# Ion mobilities from the speed and density of a ramified copper deposit

Copper trees grow from a cathode into an unstirred copper sulfate solution in a thin cell. The problem is to infer the mobilities of the two ions, the anion transport number and the salt left between the trees from readings taken on the cell, each with its uncertainty.

## The cell and the model

The cathode is the straight edge of a copper film on an insulating wafer. A cover plate at height $h$ encloses a liquid layer of width $w$. A source drives a constant current $I$, so the current density is $j=I/(wh)$. The $x$ axis points from cathode to anode. Current and electric field point along $-x$, and $j$ and the bulk field $E$ denote their magnitudes.

The model has six premises.

1. The liquid is at rest and holds one fully dissociated salt with ions of charge number $\pm z$, where $z=2$. Outside the front it is electrically neutral, so both ions have the same molar concentration $c(x,t)$.
2. The cation and anion mobilities $u_c$ and $u_a$, defined as drift speed per unit field, are constant. The diffusion coefficients obey the Einstein relation, $D_c=V_zu_c$ and $D_a=V_zu_a$. Here $V_z=RT/(zF)$, with gas constant $R$, temperature $T$ and Faraday constant $F$.
3. The tips of the trees form a plane front, and transport ahead of it is one-dimensional. The reaction zone, with any space charge, is given zero thickness, and $c$ is continuous across it.
4. The whole current reduces cations to metal. Anions do not react, and the volume of the metal is neglected.
5. Behind the front the trees carry the current. The liquid between them has no ion fluxes and a uniform concentration $\beta c_0$, with $0\le\beta<1$.
6. The front moves at constant speed $v$ with a steady concentration profile. A uniform bulk of concentration $c_0$ separates it from the anode region.

We write $u=u_a+u_c$ for the total mobility and $t_a=u_a/u$, $t_c=1-t_a$ for the transport numbers. The fraction of salt removed by the passing front is $s=1-\beta$.

## The forward problem

### Eliminating the field

Let $\mathcal E$ be the local field, counted positive along $-x$. The molar fluxes, counted positive along $+x$, are sums of diffusion and drift:

$$N_c=-D_c\frac{\partial c}{\partial x}-u_cc\,\mathcal E,\qquad N_a=-D_a\frac{\partial c}{\partial x}+u_ac\,\mathcal E .$$

Charge conservation in the neutral liquid makes $j=zF(N_a-N_c)$ independent of $x$ ahead of the front. Solving this relation for the field gives $uc\,\mathcal E=j/(zF)-(D_c-D_a)\,\partial c/\partial x$, and substitution yields

$$N_c=-D\frac{\partial c}{\partial x}-\frac{t_cj}{zF},\qquad N_a=-D\frac{\partial c}{\partial x}+\frac{t_aj}{zF}. \tag{1}$$

The ambipolar diffusion coefficient is $D=t_cD_a+t_aD_c=2V_zu\,t_at_c$. In the bulk the gradient vanishes, so

$$j=zFc_0uE. \tag{2}$$

### The anion balance gives the speed

Measure distance from the front by $\xi=x-vt$. For a steady profile, conservation of each ion makes its flux in the moving frame, $N-vc$, independent of $\xi$ wherever it does not react. For anions this holds through the front as well.

Far ahead, the anion flux in this frame is $c_0(u_aE-v)$. Behind the front it is $-v\beta c_0$. Equating the two gives

$$v=\frac{u_aE}{s}. \tag{3}$$

A steady front slower than $u_aE$ would need $s>1$, which means a negative concentration between the trees.

### The cation balance gives the metal content

Let $n$ be the moles of metal per unit swept volume, with the liquid between the branches counted in that volume. Cations reach the moving front at the rate $c_0(u_cE+v)$ per unit area, and $v\beta c_0$ of them pass through unreduced. The difference becomes metal:

$$nv=c_0u_cE+sc_0v=c_0uE=\frac{j}{zF}.$$

The second equality uses (3) and the third uses (2). Division by $v$ gives

$$n=\frac{s\,c_0}{t_a}. \tag{4}$$

**Chazalviel's law** is the case of complete depletion, $\beta=0$. Under premises 1 to 6 it reads

$$\boxed{v=u_aE,\qquad n=\frac{c_0}{t_a}} \tag{5}$$

The front then keeps pace with the retreating anions. In the form $n=c_0+c_0u_c/u_a$, the first term is the copper that was already in the swept volume and the second is the copper that migrated in. Raising the current raises $v$ in proportion and leaves $n$ unchanged.

### The profile ahead of the front

By (1), a constant $N_a-vc$ means that $D\,dc/d\xi+vc$ is constant. The solution that runs from $\beta c_0$ at the front to $c_0$ in the bulk has the fractional deficit

$$y(\xi)\equiv1-\frac{c}{c_0}=s\,e^{-\xi/\ell},\qquad \ell=\frac Dv=\frac{2V_zt_cs}{E}. \tag{6}$$

## The data

The readings below are made for the exercise and rounded as data are. The parameters inferred from them belong to the model and are not measured properties of copper sulfate solution.

| Quantity | Reading | Standard uncertainty |
|---|---|---|
| Bulk concentration $c_0$ | 0.0500 mol/L | 0.0005 mol/L |
| Current $I$ | 0.200 mA | 0.001 mA |
| Cell width $w$ | 20.0 mm | 0.1 mm |
| Cell gap $h$ | 100 µm | 3 µm |
| Bulk field $E$, from two probes | 1.30 V/cm | 0.02 V/cm |
| Front advance $L$ in time $\tau$ | 7.5 mm | 0.1 mm |
| Copper mass $m$ in the swept strip | 0.080 mg | 0.002 mg |
| $c/c_0$ at $\xi_1$ | 0.40 | 0.01 |
| $c/c_0$ at $2\xi_1$ | 0.63 | 0.01 |

The interval $\tau$ is 1200 s, the temperature is 298 K and the distance $\xi_1$ is 40 µm. The molar mass $M$ follows from a copper atomic mass of 63.546 amu. These four values are treated as free of error. The origin of $\xi$ is uncertain by $\sigma_\xi$ = 2 µm, which shifts both profile points together. All listed errors are taken as independent.

## The inversion

### Step 1: total mobility

The current density is 10 mA/cm². Equation (2) gives

$$u=\frac{I}{zFc_0whE}, \tag{7}$$

which is 7.97 × 10⁻⁴ cm²/(V s), whatever the value of $\beta$.

### Step 2: speed and metal content

The front speed is $v=L/\tau$ = 6.25 µm/s. The weighed metal content is $n=m/(MwhL)$ = 0.0839 mol/L, or 1.68 times the bulk concentration.

Equations (3) and (4) each determine the ratio $q=t_a/s$. We label the two estimates by their source, speed or mass:

$$q_v=\frac{v}{uE}=\frac{zFc_0whL}{I\tau},\qquad q_m=\frac{c_0}{n}=\frac{Mc_0whL}{m}. \tag{8}$$

The data give $q_v$ = 0.603 and $q_m$ = 0.596. If Chazalviel's law holds, both are estimates of $t_a$.

Their agreement does not establish that law. The factor $c_0whL$ cancels from the ratio

$$\Phi=\frac{q_v}{q_m}=\frac{zFm}{MI\tau},$$

which is the weighed metal divided by the metal that Faraday's law predicts. Premise 4 makes $\Phi=1$ for every $\beta$. We therefore use $q_v$ for the parameters and keep the weighing as a check of that premise.

Speed and metal content cannot separate $t_a$ from $s$. Setting $s=1$ when salt is in fact left behind overestimates both $t_a$ and $u_a$ by the factor $1/s$.

### Step 3: residual salt

The two profile readings give the deficits $y_1$ = 0.60 and $y_2$ = 0.37. By (6), $y_1=se^{-\xi_1/\ell}$ and $y_2=se^{-2\xi_1/\ell}$, so

$$s=\frac{y_1^2}{y_2},\qquad \ell=\frac{\xi_1}{\ln(y_1/y_2)}. \tag{9}$$

The results are $s$ = 0.973 and $\ell$ = 82.7 µm.

### Step 4: the separate mobilities

With $s$ either set to 1 or taken from (9), the remaining parameters are

$$t_a=s\,q_v,\qquad u_a=\frac{sL}{\tau E},\qquad u_c=u-u_a. \tag{10}$$

## How the errors carry through

We work to first order in the errors and write $\epsilon_f$ for the relative standard uncertainty of a quantity $f$. For independent readings $x_i$,

$$\delta\ln f=\sum_iS_i\,\delta\ln x_i,\qquad \epsilon_f^2=\sum_iS_i^2\epsilon_i^2,\qquad S_i=\frac{\partial\ln f}{\partial\ln x_i}.$$

### Errors from the profile

An offset $\delta\xi$ of the origin multiplies both deficits by $e^{-\delta\xi/\ell}$. It therefore multiplies $y_1^2/y_2$ by the same factor and cancels from $y_1/y_2$. With $\sigma_y$ the uncertainty of each profile reading, (9) gives

$$\epsilon_s^2=\frac{4\sigma_y^2}{y_1^2}+\frac{\sigma_y^2}{y_2^2}+\frac{\sigma_\xi^2}{\ell^2},\qquad \epsilon_\ell=\frac{\sigma_y\sqrt{y_1^{-2}+y_2^{-2}}}{\ln(y_1/y_2)}.$$

These come to 4.9 % for $s$ and 6.6 % for $\ell$. The absolute uncertainty of $\beta$ is $s\,\epsilon_s$.

### Errors in the transport parameters

Four readings enter (7) and (10) through the single combination $G=I/(c_0wh)$. Its variance is $\epsilon_G^2=\epsilon_I^2+\epsilon_{c_0}^2+\epsilon_w^2+\epsilon_h^2$, so $\epsilon_G$ = 3.2 %. Logarithmic differentiation gives

$$\delta\ln u=\delta\ln G-\delta\ln E,$$

$$\delta\ln u_a=\delta\ln(sL)-\delta\ln E,$$

$$\delta\ln t_a=\delta\ln(sL)-\delta\ln G.$$

The errors of $u$ and $u_a$ share the field reading, so their variances cannot simply be added to get that of $u_c$. We first collect the terms reading by reading:

$$\delta\ln u_c=\frac{\delta\ln u-t_a\,\delta\ln u_a}{t_c}=\frac{\delta\ln G-t_a\,\delta\ln(sL)}{t_c}-\delta\ln E.$$

Squaring and averaging now gives

$$\epsilon_{u_a}^2=\epsilon_s^2+\epsilon_L^2+\epsilon_E^2,\qquad \epsilon_{t_a}^2=\epsilon_s^2+\epsilon_L^2+\epsilon_G^2,$$

$$\epsilon_{u_c}^2=\frac{\epsilon_G^2+t_a^2(\epsilon_s^2+\epsilon_L^2)}{t_c^2}+\epsilon_E^2. \tag{11}$$

When Chazalviel's law is imposed, $s=1$ and $\epsilon_s=0$ in these formulas. The anion mobility needs neither the current nor the cell dimensions, and the transport number does not need the field.

## Results

| Parameter | With $\beta=0$ | Uncertainty | With $\beta$ from the profile | Uncertainty |
|---|---|---|---|---|
| $t_a$ | 0.603 | 3.5 % | 0.587 | 6.0 % |
| $u_a$ in cm²/(V s) | 4.81 × 10⁻⁴ | 2.0 % | 4.68 × 10⁻⁴ | 5.3 % |
| $u_c$ in cm²/(V s) | 3.16 × 10⁻⁴ | 8.5 % | 3.29 × 10⁻⁴ | 11 % |

The cation mobility is the least certain parameter in both analyses. It is obtained as a difference, which multiplies the error of $G$ by $1/t_c$, equal to 2.52 for $\beta=0$.

With $\beta=0$, the cell gap supplies 73 % of the variance of $t_a$. An assumed better gap reading, uncertain by 1 µm, would lower the uncertainty of $t_a$ to 2.1 % and that of $u_c$ to 4.7 %. With $\beta$ taken from the profile, $\epsilon_s$ is the largest contribution to the uncertainty of $t_a$.

## Three checks on the model

**Current efficiency.** The ratio $\Phi$ has $\epsilon_\Phi^2=\epsilon_m^2+\epsilon_I^2$. Its value, 1.012 ± 0.026, agrees with 1 within its uncertainty, as premise 4 requires.

**Depletion.** The profile gives $\beta$ = 0.027 ± 0.048. This is zero within its uncertainty, so the data are consistent with Chazalviel's law (5).

**Decay length.** For $s=1$, equation (6) predicts $\ell=2V_zt_c/E$ without using the profile readings. The relative variance of the prediction is $(t_a/t_c)^2\epsilon_{t_a}^2+\epsilon_E^2$. The predicted 78 ± 4 µm and the observed 83 ± 5 µm differ by less than their combined uncertainty.

The decay length cannot replace the depletion check. With $q=q_v$ fixed by the speed, (6) becomes

$$\ell(s)=\frac{2V_z}{E}\,s\,(1-qs).$$

This parabola peaks at $s=1/(2q)$ and takes the same value at $s=1$ and $s=(1-q)/q$. Since $q>1/2$ here, both points lie in the allowed range of $s$, and between them $\ell$ exceeds $\ell(1)$ by at most the factor $1/[4q(1-q)]$. Any $\beta$ from 0 to 0.34 thus changes the predicted length by at most 4.4 %, less than the 6.6 % uncertainty of the observed length. Within that range, the evidence for complete depletion comes from the amplitude $s$ of the profile.

The flat top of the parabola stays within one standard uncertainty $\sigma$ of the observed length all the way from $s=(1-q)/q$ = 0.66 to $s=1$. The plot shows the predicted $\ell(s)$ at fixed $q$ = 0.603, $E$ = 1.30 V/cm and $T$ = 298 K, with horizontal lines at the observed 83 ± 5 µm. Only at smaller $s$ does the prediction fall clearly below the observation.

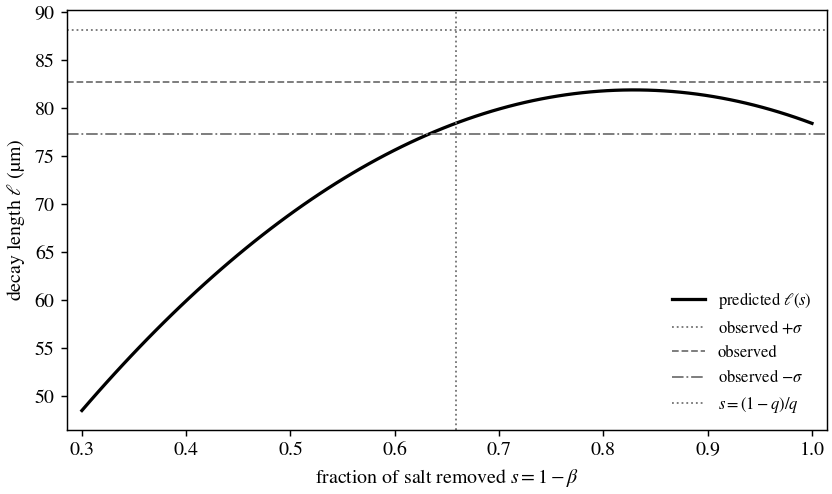

